\section*{Termination and connectedness of the similarity-transformed Hamiltonian}

\subsection*{Statement}
Take finitely many orthonormal spin orbitals and a reference determinant $\Phi$, with $i,j$ occupied, $a,b$ virtual and $p,q,r,s$ arbitrary. Braces denote normal order relative to $\Phi$. For a Hamiltonian with one- and two-body terms,
\begin{equation}
H_N=H-\langle\Phi|H|\Phi\rangle=\sum_{pq} f_{pq}\{a_p^\dagger a_q\}+\frac14\sum_{pqrs}\langle pq\|rs\rangle\{a_p^\dagger a_q^\dagger a_s a_r\},
\end{equation}
where $f$ is the Fock matrix and $\langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$. The excitation operator, with antisymmetric amplitudes, is
\begin{equation}
T=T_1+T_2+\dots=\sum_{ia}t_i^a a_a^\dagger a_i+\frac14\sum_{ijab}t_{ij}^{ab}a_a^\dagger a_b^\dagger a_j a_i+\dots
\end{equation}
For any generator $G$, put $A_0=H_N$ and $A_{n+1}=[A_n,G]$, so that $e^{-G}H_Ne^{G}=\sum_n A_n/n!$. For $G=T$ the series ends at the fourfold commutator:
\begin{equation}\label{eq:term}
e^{-T}H_Ne^{T}=\sum_{n=0}^{4}\frac{A_n}{n!}=(H_Ne^{T})_c .
\end{equation}
The subscript $c$ keeps the connected terms, in which every $T$ is contracted with $H_N$. If $e^T\Phi$ is an eigenvector of $H_N$, its eigenvalue is
\begin{equation}\label{eq:energy}
E_{\rm corr}=\sum_{ia}f_{ia}t_i^a+\frac14\sum_{ijab}\langle ij\|ab\rangle t_{ij}^{ab}+\frac12\sum_{ijab}\langle ij\|ab\rangle t_i^at_j^b .
\end{equation}
For the generator $\sigma=T-T^\dagger$ of a unitary transformation, the series need not terminate.

\subsection*{Beryllium model}
Freeze the $1s^2$ core and place two electrons in real $2s$ and $2p$ orbitals, with $\Phi=2s^2$. The configuration $2s2p$ gives $P$ terms and $2p^2$ contains one ${}^1S$ term, so the ${}^1S$ space is spanned by $\Phi$ and $X\Phi$, where
\begin{equation}
X=\frac1{\sqrt3}\sum_{u=2p_x,2p_y,2p_z}a_{u\uparrow}^\dagger a_{u\downarrow}^\dagger a_{2s\downarrow}a_{2s\uparrow}.
\end{equation}
In this basis
\begin{equation}
H_N=\begin{pmatrix}0&V\\V&\Delta\end{pmatrix},\qquad
X=\begin{pmatrix}0&0\\1&0\end{pmatrix},\qquad V=\sqrt3\,K,
\end{equation}
with $K=\langle 2s\,2s|uu\rangle$ the exchange integral. The eigenvalues are $\Delta/2\pm\Omega$, where $\Omega=\sqrt{\Delta^2/4+V^2}$. We assume $K=1.5$~eV and $\Delta=8$~eV; all numerical results belong to this model.

\subsection*{A wrong attempt}
The following argument is wrong. ``De-excitations commute among themselves just as excitations do, so the series for $\sigma$ also ends at the fourfold commutator:''
\begin{equation}\label{eq:wrong}
e^{-\sigma}H_Ne^{\sigma}\overset{\text{wrong}}{=}H_{\rm w}\equiv\sum_{n=0}^{4}\frac{A_n}{n!},\qquad G=\sigma .
\end{equation}
Write $\sigma=(x/2)J$ with $x$ real and $J=X-X^\dagger$, and put $M=H_N-\Delta/2$. Since $J^2=-1$ and $MJ=-JM$,
\begin{equation}\label{eq:comm}
A_n=x^nMJ^n\qquad(n\ge1).
\end{equation}
Hence
\begin{equation}\label{eq:hw}
H_{\rm w}=\frac\Delta2+M(C+SJ),\qquad C=1-\frac{x^2}{2}+\frac{x^4}{24},\qquad S=x-\frac{x^3}{6}.
\end{equation}
Setting the off-diagonal element to zero and reading the energy from the reference element gives
\begin{equation}\label{eq:proj}
VC+\frac\Delta2S=0,\qquad E_{\rm w}=\frac\Delta2(1-C)+VS .
\end{equation}
The root in $-1<x<0$ is $x=-0.5765$, and the wrong answer is $E_{\rm w}=-0.7685$~eV.

\subsection*{The symptom}
A similarity transformation preserves eigenvalues for every $x$. The eigenvalues of $H_{\rm w}$, however, are $\Delta/2\pm\Omega\rho$, with
\begin{equation}\label{eq:rho}
\rho^2=C^2+S^2=1-\frac{x^6}{72}+\frac{x^8}{576}.
\end{equation}
At the root found, the two levels lie 9.5371~eV apart, whereas those of $H_N$ lie 9.5394~eV apart. Thus $H_{\rm w}$ is not similar to $H_N$.

\subsection*{The faulty line}
The fault is Eq.~\eqref{eq:wrong}. The operator $T^\dagger$ contracts with $T$ as well as with $H_N$, so the two parts of $\sigma$ do not commute with each other. Equation~\eqref{eq:comm} itself refutes termination: $M$ and $J$ are invertible, so no $A_n$ vanishes for $x\ne0$.

\subsection*{Mended derivation}
Call $a_a^\dagger,a_i$ quasiparticle creators and $a_a,a_i^\dagger$ quasiparticle annihilators. A nonzero contraction needs an annihilator to the left of a creator. Each term of $T$ is an even string of creators, so these terms commute. For a normal-ordered string $B$, Wick's theorem gives
\begin{equation}
TB=\{BT\},\qquad BT=\{BT\}+\text{contracted terms}.
\end{equation}
The commutator $[B,T]$ therefore consists of the terms with at least one contraction. Each commutation removes at least one annihilator and supplies none. Every annihilator stems from $H_N$, so every $T$ is contracted with $H_N$, and $A_n=(H_NT^n)_c$. A term of $H_N$ holds at most four annihilators, whence $A_5=0$. This proves Eq.~\eqref{eq:term}. Commutation with $T^\dagger$ can supply new annihilators, so the count does not carry over to $\sigma$.

Since $\langle\Phi|T=0$, the eigenvalue is $\langle\Phi|H_Ne^T|\Phi\rangle$. Full contraction with $H_N$ selects $T_1+T_2+T_1^2/2$, with
\begin{equation}
\langle\Phi|H_Na_a^\dagger a_i|\Phi\rangle=f_{ia},\qquad
\langle\Phi|H_Na_a^\dagger a_b^\dagger a_ja_i|\Phi\rangle=\langle ij\|ab\rangle .
\end{equation}
Together with $a_a^\dagger a_ia_b^\dagger a_j=a_a^\dagger a_b^\dagger a_ja_i$, this proves Eq.~\eqref{eq:energy}.

In the model, $T=tX$ gives
\begin{equation}
e^{-T}H_Ne^T=\begin{pmatrix}Vt&V\\V+\Delta t-Vt^2&\Delta-Vt\end{pmatrix}.
\end{equation}
The lower left element vanishes for the ground state at $t=(\Delta/2-\Omega)/V=-0.2963$. With no singles and three pair amplitudes $t/\sqrt3$, Eq.~\eqref{eq:energy} yields
\begin{equation}
E_{\rm corr}=\sqrt3\,Kt=\frac\Delta2-\Omega=-0.7697\ \text{eV}.
\end{equation}

For $\sigma$, all the commutators of Eq.~\eqref{eq:comm} must be summed. This replaces $C$ and $S$ in Eqs.~\eqref{eq:hw} and \eqref{eq:proj} by $\cos x$ and $\sin x$, restoring $\rho=1$. Then $\tan x=-2V/\Delta$, so $x=-0.5760$, and the energy is again $\Delta/2-\Omega$.

\subsection*{Size of the error}
At its root, $H_{\rm w}$ is diagonal and $E_{\rm w}$ is its lower eigenvalue. By Eq.~\eqref{eq:rho},
\begin{equation}
E_{\rm w}-E_{\rm corr}=\Omega(1-\rho)=1.17\ \text{meV},
\end{equation}
so the attempt misses 0.15\% of the model's correlation energy. For degenerate configurations, $\Delta=0$, the negative root of $C=0$ nearest zero has $x^2=6-2\sqrt3$. Then $\rho^2=2-2/\sqrt3$, and the missing fraction $1-\rho$ rises to 8.1\%, independent of $K$.

The missing fraction $\Omega(1-\rho)/|E_{\rm corr}|$ falls steeply as the configurations separate, from 8.1\% at degeneracy to 0.15\% at the model's $\Delta/K=5.3$. It depends only on $\Delta/K$ and is plotted against this ratio, together with the estimate $1-\rho\approx x^6/144$ from Eq.~\eqref{eq:rho}, taken at the exact angle $\tan x=-2V/\Delta$. The two curves merge as the angle shrinks, and this sixth power explains why the wrong attempt comes so close to the right energy.

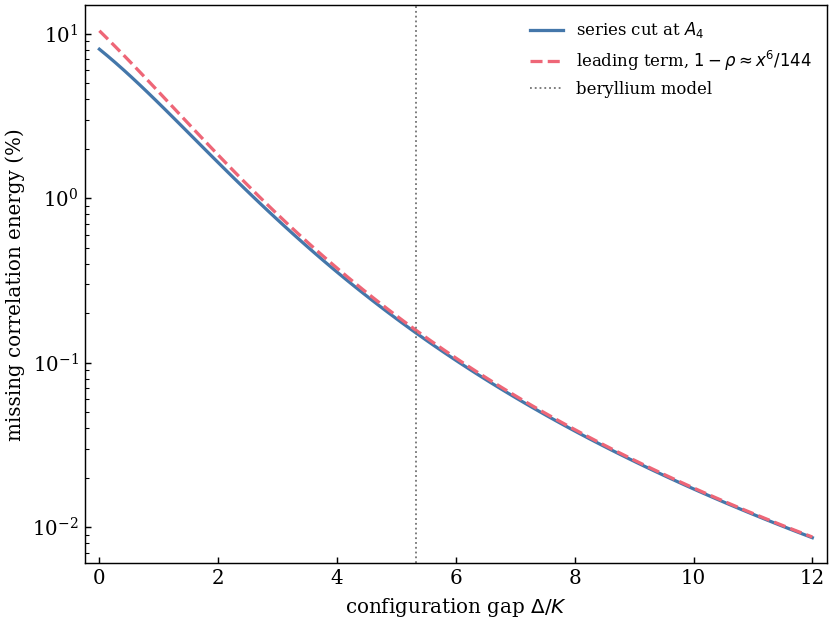

